# Mean dissolution current with random asperity depassivation

In electrochemically assisted polishing, let pad asperities strip a passive film from a metal surface held at an anodic potential. Each stripped site dissolves quickly at first and then slows as the film returns. This tutorial derives the mean dissolution current density of such a surface from the contact frequency. It then applies the result to a recessed metal line, which asperities seldom reach.

## Premises and conventions

The current density $j$ is charge per unit time and unit area, and anodic (dissolving) current is counted as positive. A *site* is a patch of surface small enough that a contact either covers all of it or misses it.

1. **Reset.** A contact removes the film from the site and sets the current density to the bare value $j_0$, whatever it was before. The contact takes no time.
2. **Repassivation.** Between contacts the current density relaxes towards the passive value $j_p$ at a rate proportional to its distance from that value:
$$\frac{dj}{dt}=-\frac{j-j_p}{\tau}.$$
3. **Random contacts.** Contacts at a site form a Poisson process of constant rate $f$. The probability of a contact in a short time $dt$ is $f\,dt$ to first order in $dt$, independent of all earlier contacts.
4. **Fixed conditions.** The electrode potential, the electrolyte and the pad motion are steady, so $j_0$, $j_p$, $\tau$ and $f$ are constants. We take $j_0>j_p>0$ and $\tau>0$.

The frequency $f$ counts contacts per site, not contacts over the whole wafer. Its inverse $1/f$ is the mean time between contacts at one site.

Two dimensionless quantities shorten the algebra:
$$x=f\tau,\qquad u=\frac{j-j_p}{j_0-j_p}.$$
The number $x$ is the mean number of contacts during one repassivation time. The excess fraction $u$ equals 1 on a bare site and 0 on a fully passive one.

## Step 1: current as a function of time since contact

Let $a$ be the time since the last contact, called the age of the site. Dividing premise 2 by $j_0-j_p$ gives
$$\frac{du}{da}=-\frac{u}{\tau},\qquad u(0)=1.$$
The initial value is the reset of premise 1. Separating the variables and integrating from age 0 gives $\ln u=-a/\tau$, hence
$$j(a)=j_p+(j_0-j_p)\,e^{-a/\tau}.$$

Earlier contacts do not appear in this expression, because the last reset erased their effect. The distribution of the age $a$ is therefore all that is needed for the mean current.

## Step 2: distribution of the age

Let $P(a)$ be the probability that no contact falls in an interval of length $a$. An interval of length $a+da$ is free of contacts if its first part is free and its last part $da$ is free too. These two events are independent by premise 3, so
$$P(a+da)=P(a)\,(1-f\,da)$$
to first order in $da$. Therefore $dP/da=-fP$ with $P(0)=1$, and
$$P(a)=e^{-fa}.$$

Now inspect a site at a fixed time $t$, and suppose that contacts have been occurring for an indefinitely long time with $f>0$. The age exceeds $a$ precisely when no contact fell between $t-a$ and $t$. The probability of this is $P(a)$. The probability density of the age is minus the derivative of $P$:
$$p(a)=f\,e^{-fa},\qquad a\ge 0.$$

## Step 3: the mean current density

The mean is the current at each age, weighted by the probability density of that age:
$$\langle j\rangle=\int_0^\infty\left[j_p+(j_0-j_p)e^{-a/\tau}\right]f e^{-fa}\,da.$$
The density $p(a)$ integrates to 1, so the first term gives $j_p$. The second term contains
$$\int_0^\infty f e^{-(f+1/\tau)a}\,da=\frac{f}{f+1/\tau}=\frac{f\tau}{1+f\tau}.$$
The result is
$$\boxed{\langle j\rangle=j_p+(j_0-j_p)\,\frac{f\tau}{1+f\tau}}$$

As $f\to0$ the mean tends to $j_p$, and as $f\to\infty$ it tends to $j_0$. Between these limits it rises steadily, since the derivative of $x/(1+x)$ is $1/(1+x)^2>0$.

The same expression holds for the mean over an area of sites that share the four parameters. The mean of a sum is the sum of the means, so this step does not require contacts at different sites to be independent.

## Step 4: check by counting charge between contacts

The time average at one site can be found separately by counting charge. If the gap between two successive contacts lasts a time $g$, the charge passed per unit area is
$$q(g)=\int_0^g j(a)\,da=j_p g+(j_0-j_p)\tau\left(1-e^{-g/\tau}\right).$$
The gaps of a Poisson process have probability density $f e^{-fg}$ and mean $1/f$. The mean of $e^{-g/\tau}$ is the integral already found, $f\tau/(1+f\tau)$. Hence
$$\langle q\rangle=\frac{j_p}{f}+(j_0-j_p)\frac{\tau}{1+f\tau}.$$

The gaps are independent and have a finite mean. The renewal–reward theorem then equates the long-time average current density with the mean charge per gap divided by the mean gap:
$$\frac{\langle q\rangle}{1/f}=j_p+(j_0-j_p)\frac{f\tau}{1+f\tau}.$$
This agrees with the boxed result.

The calculation also gives each contact a price in charge. A decay that is never interrupted passes an excess charge $(j_0-j_p)\tau$ per unit area. The next contact cuts the decay short, which reduces the mean excess to $(j_0-j_p)\tau/(1+f\tau)$.

## Step 5: a polish that starts at a definite time

In a recess the mean time between contacts can be as long as the polish itself. The assumption of an indefinitely long contact history then needs to be replaced.

Let contacts begin at $t=0$, when every site has the excess fraction $u_0$. At time $t$ there are two cases:

- The last contact occurred at an age $a<t$, with density $f e^{-fa}$. The excess fraction is then $e^{-a/\tau}$.
- No contact has occurred, with probability $e^{-ft}$. The excess fraction is then $u_0e^{-t/\tau}$.

Adding the two contributions gives the mean excess fraction
$$m(t)=\int_0^t f e^{-(f+1/\tau)a}\,da+u_0e^{-(f+1/\tau)t}.$$
Carrying out the integral gives
$$m(t)=\frac{x}{1+x}+\left(u_0-\frac{x}{1+x}\right)e^{-t/\tau_r},\qquad \tau_r=\frac{\tau}{1+x}.$$

The settling time $\tau_r$ is never longer than $\tau$. The mean current therefore settles on the repassivation time scale, even when $1/f$ is much longer. It does not have to wait until every site has been touched. For $f=0$ the formula reduces to $m=u_0e^{-t/\tau}$, so an untouched surface becomes passive, as premise 2 requires.

Integrating $j_p+(j_0-j_p)m(t)$ over a polishing time $T$ gives the mean charge per unit area:
$$Q(T)=\langle j\rangle T+(j_0-j_p)\left(u_0-\frac{x}{1+x}\right)\tau_r\left(1-e^{-T/\tau_r}\right).$$
The second term is the start-up correction. Its magnitude stays bounded as $T$ grows, while the first term grows in proportion to $T$.

## Step 6: when is the contact frequency nearly zero?

For a seldom-touched recess it is tempting to replace $x/(1+x)$ by $x$. The identity
$$\frac{x}{1+x}=x-\frac{x^2}{1+x}$$
shows that this overestimates the excess current. The ratio of the linear estimate to the full excess is $1+x$, so the relative error is $x$.

A small $x$ justifies the linear estimate, but it does not by itself justify ignoring the contacts. That second question compares the excess current with $j_p$. The two are equal when
$$(j_0-j_p)\frac{x}{1+x}=j_p.$$
Multiplying by $1+x$ and collecting the terms in $x$ gives $x(j_0-2j_p)=j_p$. For $j_0>2j_p$ the crossover frequency is therefore
$$f^*=\frac{j_p}{(j_0-2j_p)\,\tau}.$$

Because the excess rises steadily with $f$, passive dissolution dominates below $f^*$ and contact-driven dissolution dominates above it. If $j_0\le 2j_p$, the excess stays below $j_0-j_p\le j_p$ and no crossover exists.

To ignore contacts in a recess, one thus needs $f\ll f^*$. When $j_0\gg j_p$, this is a stricter demand than $f\tau\ll1$, because $f^*\tau$ is then close to the small ratio $j_p/j_0$.

## Step 7: does the randomness matter in a recess?

Suppose instead that contacts arrive at equal intervals $1/f$. Dividing $q(1/f)$ by $1/f$ gives
$$\langle j\rangle_{\text{periodic}}=j_p+(j_0-j_p)\,x\left(1-e^{-1/x}\right).$$
The ratio of the periodic excess to the Poisson excess is
$$\rho=(1+x)\left(1-e^{-1/x}\right).$$

The inequality $e^{1/x}\ge1+1/x$ gives $e^{-1/x}\le x/(1+x)$, and hence $\rho\ge1$. Since the second factor is less than 1, we also have $\rho<1+x$. At equal frequency, periodic contacts therefore give at least as much excess current as Poisson contacts, and the relative difference is below $x$. For $x\ll1$ the mean depends on how often contacts occur and hardly on which of these two timings they follow.

The spread between sites is another matter. For Poisson contacts in the steady state,
$$\langle u^2\rangle=\int_0^\infty e^{-2a/\tau}f e^{-fa}\,da=\frac{x}{2+x}.$$
Subtracting the squared mean gives the variance
$$\operatorname{Var}(u)=\frac{x}{2+x}-\frac{x^2}{(1+x)^2}=\frac{x}{(2+x)(1+x)^2}.$$
Dividing its square root by the mean $x/(1+x)$ gives the relative standard deviation $1/\sqrt{x(2+x)}$ for one site. For the average over $N$ independent sites it becomes
$$\delta_N=\frac{1}{\sqrt{N\,x(2+x)}}.$$
At small $x$ the excess is carried at any instant by a few recently touched sites, so many sites are needed for a steady area average.

## Step 8: from current to height

To turn current into removal, add a fifth premise: all the current dissolves metal, each atom gives up $z$ electrons, and the dissolved metal leaves the surface. Let $\Omega$ be the volume per atom and $q_e$ the elementary charge. A current density $j$ removes $j/(zq_e)$ atoms per unit area and time, so the surface recedes at the rate
$$v=\frac{\Omega\,\langle j\rangle}{z\,q_e}.$$

Let a raised region have $x_u=f_u\tau$ and a recessed line have $x_r=f_r\tau$, with the same $j_0$, $j_p$ and $\tau$. Subtracting their recession rates cancels the passive term. The step height $h$ between them changes through dissolution at the rate
$$\frac{dh}{dt}=-\frac{\Omega(j_0-j_p)}{zq_e}\,\frac{x_u-x_r}{(1+x_u)(1+x_r)}.$$
The step shrinks when the raised region is touched more often. Passive current lowers both regions equally and contributes nothing to planarisation.

## Numerical illustration: a recessed line

Consider a model metal line that stands in for a recessed copper line. All the parameters in the table are assumed, so the results belong to the model and are not measured properties of copper.

| Assumed parameter | Value |
|---|---|
| Bare current density $j_0$ | 20 mA/cm² |
| Passive current density $j_p$ | 0.05 mA/cm² |
| Repassivation time $\tau$ | 10 ms |
| Contact frequency in the recess $f_r$ | 0.05 s⁻¹ |
| Contact frequency on the raised metal $f_u$ | 100 s⁻¹ |
| Volume per atom $\Omega$ | 0.012 nm³ |
| Electrons per dissolved atom $z$ | 2 |

**Mean current.** In the recess $x_r=f_r\tau=$ 5.00 × 10⁻⁴. The excess current density is 0.00997 mA/cm², and the boxed result gives
$$\langle j\rangle_r=j_p+(j_0-j_p)\frac{x_r}{1+x_r},$$
which equals 0.05997 mA/cm². Contacts supply 16.6 percent of this current.

**Crossover.** The crossover frequency is $f^*=$ 0.251 s⁻¹. The recess lies below it, so passive dissolution supplies the larger share.

The excess current from contacts crosses the passive level at $f^*$, and the mean current density climbs from near $j_p$ at low contact frequency towards $j_0$ at high frequency. Both are plotted against $f$ on logarithmic axes, with $j_0=$ 20 mA/cm², $j_p=$ 0.05 mA/cm² and $\tau=$ 10 ms held fixed.

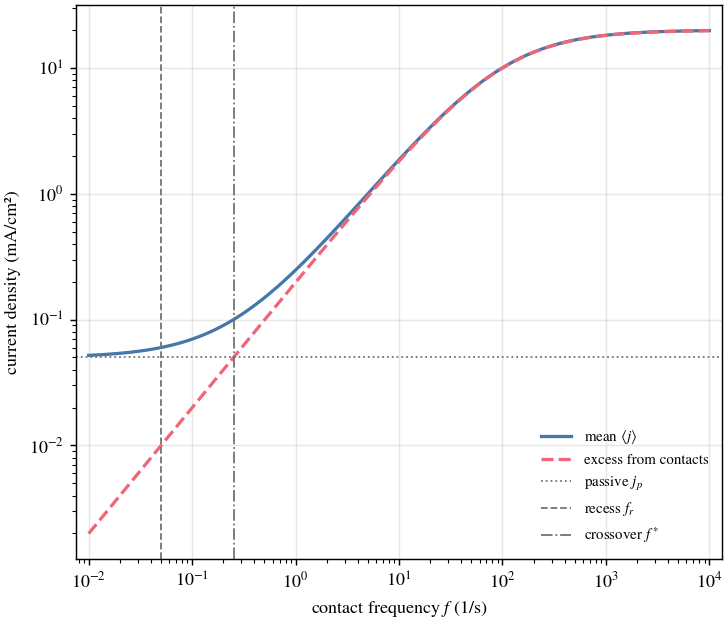

**Metal loss.** Let the polish last 30 s and start with a fully passive line, $u_0=0$. A site then receives 1.50 contacts on average, and a fraction 0.223 of the sites receives none. The charge formula of Step 5 gives a mean loss of 0.674 nm. The start-up correction lowers this loss by a fraction 5.5 × 10⁻⁵ of the steady-state estimate $\langle j\rangle_rT$.

**Area average.** For a relative standard deviation of 10 percent in the instantaneous excess current, the average must cover 1.00 × 10⁵ independent sites.

**Planarisation.** On the raised metal the mean current density is 10.0 mA/cm², which is 167 times that in the recess. Dissolution therefore reduces the step height at 3.73 nm/s, while the recessed line itself recedes at 0.0225 nm/s.